# Half activation energy in the rising heat signal of Pt₂Si growth

## Problem

A Pt film on silicon is heated at a constant rate. A planar Pt₂Si layer of thickness $x$ grows between them, and a calorimeter records the released power $P$. All material parameters below are assumed, so the results are those of a model Pt₂Si layer.

**Given conditions**

| Quantity | Value |
|---|---|
| Heating rate $\beta=dT/dt$ | 0.5 K/s |
| Start temperature $T_0$ | 300 K |
| Pt₂Si thickness at $T_0$, $x_0$ | 1 nm |
| Pt thickness remaining at $T_0$, $d$ | 100 nm |
| Reacting area $A$ | 0.5 cm² |
| Early temperature $T_a$ | 440 K |
| Fit temperatures $T_1$, $T_2$ | 560 K, 620 K |

**Assumed parameters**

| Quantity | Value |
|---|---|
| Activation energy $E$ | 1.5 eV |
| Growth prefactor $K_0$ | 1 cm²/s |
| Heat released per mole of Pt₂Si formula units, $H$ | 60 kJ/mol |
| Molar volume of Pt₂Si, $V_m$ | 26 cm³/mol |
| Molar volume of Pt, $V_{Pt}$ | 9 cm³/mol |

**Find**

1. The power $P(T)$ and its apparent activation energy.
2. Thickness, power and apparent energy at $T_a$, $T_1$ and $T_2$, and the temperature at which control passes from the initial layer to the grown layer.
3. The slope energy between $T_1$ and $T_2$, and the value of $E$ recovered from it.
4. The change of $P$ when the heating rate is doubled.

**Premises and conventions**

- Growth is parabolic: $d(x^2)/dt=K(T)$, with $K=K_0e^{-E/(kT)}$. The factor 2 in $2x\,dx/dt$ is thus kept outside $K$.
- Pt₂Si is the one phase that forms, and it is not consumed while Pt remains.
- Temperature is uniform, $H$ and the molar volumes are constant, the baseline is subtracted, and the instrument has no lag.
- $P>0$ means heat released.
- The apparent activation energy is $E_a=-k\,d\ln P/d(1/T)=kT^2\,d\ln P/dT$.

## Solution

### 1. From growth to heat

In time $dt$ the layer gains volume $A\,dx$, which is $A\,dx/V_m$ moles. Hence

$$P=\frac{AH}{V_m}\frac{dx}{dt}=\frac{AH}{V_m}\frac{K(T)}{2x}.$$

$K$ carries the full energy $E$. The thickness in the denominator also depends on temperature, so it must be found first.

### 2. Thickness during the ramp

With $dt=dT/\beta$,

$$x^2=x_0^2+\frac{K_0}{\beta}\left[J(T)-J(T_0)\right],\qquad J(T)=\int_0^T e^{-E/(kT')}\,dT'.$$

Put $u=E/(kT)$ and substitute $E/(kT')=u+v$:

$$J(T)=\frac{kT^2}{E}\,e^{-u}g(u),\qquad g(u)=\int_0^\infty\frac{e^{-v}}{(1+v/u)^2}\,dv.$$

For $y\ge0$, $1-2y\le(1+y)^{-2}\le1-2y+3y^2$. Integration with weight $e^{-v}$ and $y=v/u$ gives

$$1-\frac2u<g(u)<1-\frac2u+\frac6{u^2}.$$

So $g\to1$ for $u\to\infty$: $g$ is the slowly varying correction.

Collect the constants in $a^2=x_0^2-K_0J(T_0)/\beta$. Then

$$x^2=a^2+\frac{K_0kT^2}{\beta E}\,e^{-u}g(u).$$

Here $K_0J(T_0)/\beta=$ 6.3 × 10⁻¹¹ nm², against $x_0^2=$ 1 nm². Thus $a^2>0$.

### 3. Power and apparent energy

Define the grown share $\varphi=1-a^2/x^2$, which lies between 0 and 1. The thickness law becomes

$$x^2=\frac{K_0kT^2}{\beta E}\,e^{-u}\,\frac{g}{\varphi}.$$

Insert it into $P$:

$$P=\frac{AH}{2V_m}\sqrt{\frac{K_0\beta E}{k}}\;\frac{e^{-E/(2kT)}}{T}\;\sqrt{\frac{\varphi}{g}}.$$

The square root of $e^{-u}$ in the denominator cancels half of the exponent in $K$.

For the apparent energy, differentiate $\ln P=\text{const}+\ln K-\ln x$:

- $kT^2\,d\ln K/dT=E$;
- $kT^2\,d\ln x/dT=kT^2K/(2\beta x^2)=E\varphi/(2g)$.

Therefore

$$\boxed{E_a=E\left(1-\frac{\varphi}{2g}\right)}$$

Limits:

- **Initial layer dominates**, $\varphi\to0$: $E_a\to E$.
- **Grown layer dominates**, $\varphi\to1$: since $1/g=1+2/u+O(u^{-2})$,

$$E_a=\frac E2-kT+O\!\left(\frac{(kT)^2}{E}\right).$$

The term $-kT$ comes from the factor $1/T$ in $P$.

The signal rises while $E_a>0$, that is, while $\varphi<2g$. For $u>4$ the lower bound gives $2g>1>\varphi$, so the condition is met. At $T_2$, $u=$ 28.1, and $u$ is larger at all lower temperatures. The signal therefore rises from $T_0$ to $T_2$, provided that Pt remains.

### 4. Is Pt still present?

One mole of Pt₂Si takes two moles of Pt. The thickness at exhaustion is

$$x_{end}=x_0+d\,\frac{V_m}{2V_{Pt}}.$$

With the data, $x_{end}=$ 1 nm + (100 nm)(26 cm³/mol)/(2 × 9 cm³/mol) = 145 nm. The thickness at $T_2$, found next, is smaller. Since $x$ increases with $T$, Pt remains throughout the ramp up to $T_2$.

### 5. Numbers at $T_2$

- Growth constant: $K=$ (1 cm²/s) exp(−28.08) = 64.1 nm²/s.
- Correction: $g=$ 0.9355.
- Temperature width: $kT^2/E=$ 22.1 K.
- Squared thickness: $x^2=$ 1 nm² + (64.1 nm²/s)(22.1 K)(0.9355)/(0.5 K/s) = 2650 nm².
- Thickness: $x=$ 51.5 nm.
- Growth rate: $dx/dt=K/(2x)=$ 0.623 nm/s.
- Heat per volume: $H/V_m=$ 2310 J/cm³.
- Power: $P=A(H/V_m)\,dx/dt=$ 71.9 µW.

Setting $\varphi/g=1$ in the formula for $P$ gives 69.5 µW. The ratio of the full result to this value is $\sqrt{\varphi/g}=$ 1.034.

### 6. Change of regime

Take $\varphi=1/2$ as the crossover, where the grown part of $x^2$ equals $a^2$. The condition

$$\frac{K_0}{\beta}J(T_c)=a^2$$

has the numerical solution $T_c=$ 490.3 K. There $x=\sqrt2\,a$ and $E_a=E[1-1/(4g)]$, which tends to $3E/4$ for $g\to1$.

The same steps at the other temperatures give:

| Point | $T$ (K) | $x$ (nm) | $\varphi$ | $P$ (µW) | $E_a$ (eV) |
|---|---|---|---|---|---|
| $T_a$ | 440 | 1.007 | 0.0138 | 0.0378 | 1.49 |
| $T_c$ | 490.3 | 1.414 | 0.500 | 1.56 | 1.10 |
| $T_1$ | 560 | 10.41 | 0.991 | 17.5 | 0.710 |
| $T_2$ | 620 | 51.48 | 0.9996 | 71.9 | 0.699 |

For comparison, $E/2=$ 0.750 eV, and at $T_2$ the two-term result is $E/2-kT_2=$ 0.697 eV.

The apparent energy passes from near $E$ to near $E/2$ although one diffusion process with one activation energy acts throughout. An initially thin layer therefore means $a^2\ll x^2$ in the fitted interval.

The apparent activation energy $E_a$ is plotted against temperature for an initial thickness of 1 nm and a heating rate of 0.5 K/s. It starts close to $E$, falls steeply around $T_c=$ 490.3 K and then approaches the grown-layer result $E/2-kT$.

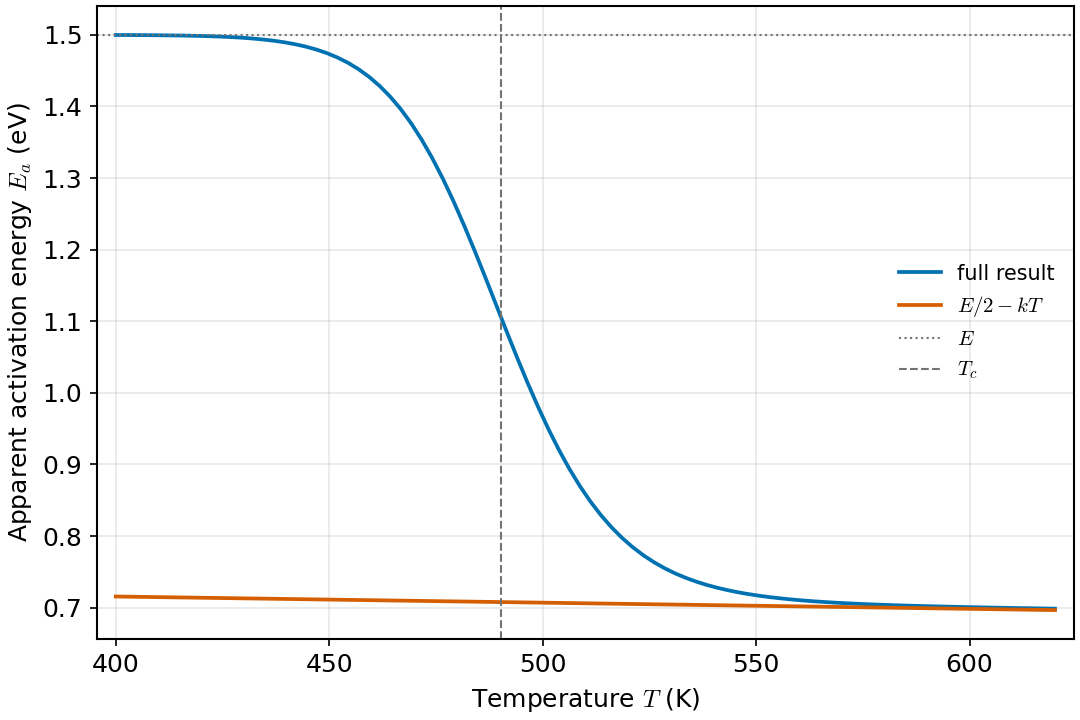

### 7. Slope energy and recovery of $E$

A straight line through the two points of $\ln P$ against $1/T$ gives

$$E_{12}=\frac{k\ln(P_2/P_1)}{1/T_1-1/T_2}.$$

With $P_2/P_1=$ 4.095, $E_{12}=$ 0.703 eV. Reading this slope as $E$ would give 0.469 of the true model value.

To remove the factor $1/T$, use $\ln(PT)$. From the formula for $P$,

$$\ln(PT)=\text{const}-\frac{E}{2kT}+\frac12\ln\frac{\varphi}{g}.$$

Drop the last term and solve for the energy:

$$E_{est}=\frac{2k\ln\left[P_2T_2/(P_1T_1)\right]}{1/T_1-1/T_2}.$$

The result is $E_{est}=$ 1.507 eV, against the input $E=$ 1.5 eV. The dropped term accounts for the difference:

$$E_{est}-E=\frac{k}{1/T_1-1/T_2}\left[\ln\frac{\varphi_2}{\varphi_1}+\ln\frac{g_1}{g_2}\right].$$

The initial layer contributes 4.43 meV and the variation of $g$ contributes 3.04 meV, together 7.48 meV.

### 8. Doubled heating rate

At a fixed temperature $K$ is unchanged, while the time spent at each temperature is halved. The growth of $x^2$ since $T_0$ is halved too:

$$\frac{P(2\beta)}{P(\beta)}=\frac{x(\beta)}{x(2\beta)}=\sqrt{\frac{x^2}{x_0^2+(x^2-x_0^2)/2}}.$$

- At $T_a$ the ratio is 1.003.
- At $T_2$ the ratio is 1.414.

The limits are 1 for a layer that has not grown and $\sqrt2$ for $x^2\gg x_0^2$. Within this model, the second limit identifies the regime in which the slope must be doubled.

## Result

For parabolic growth at constant heating rate, with $a^2\ll x^2$ and $kT\ll E$,

$$P\propto\frac{e^{-E/(2kT)}}{T},\qquad E_a\simeq\frac E2-kT.$$

In the model, the slope energy is 0.703 eV, and twice the slope energy of $PT$ returns 1.507 eV for the diffusion-controlled growth constant.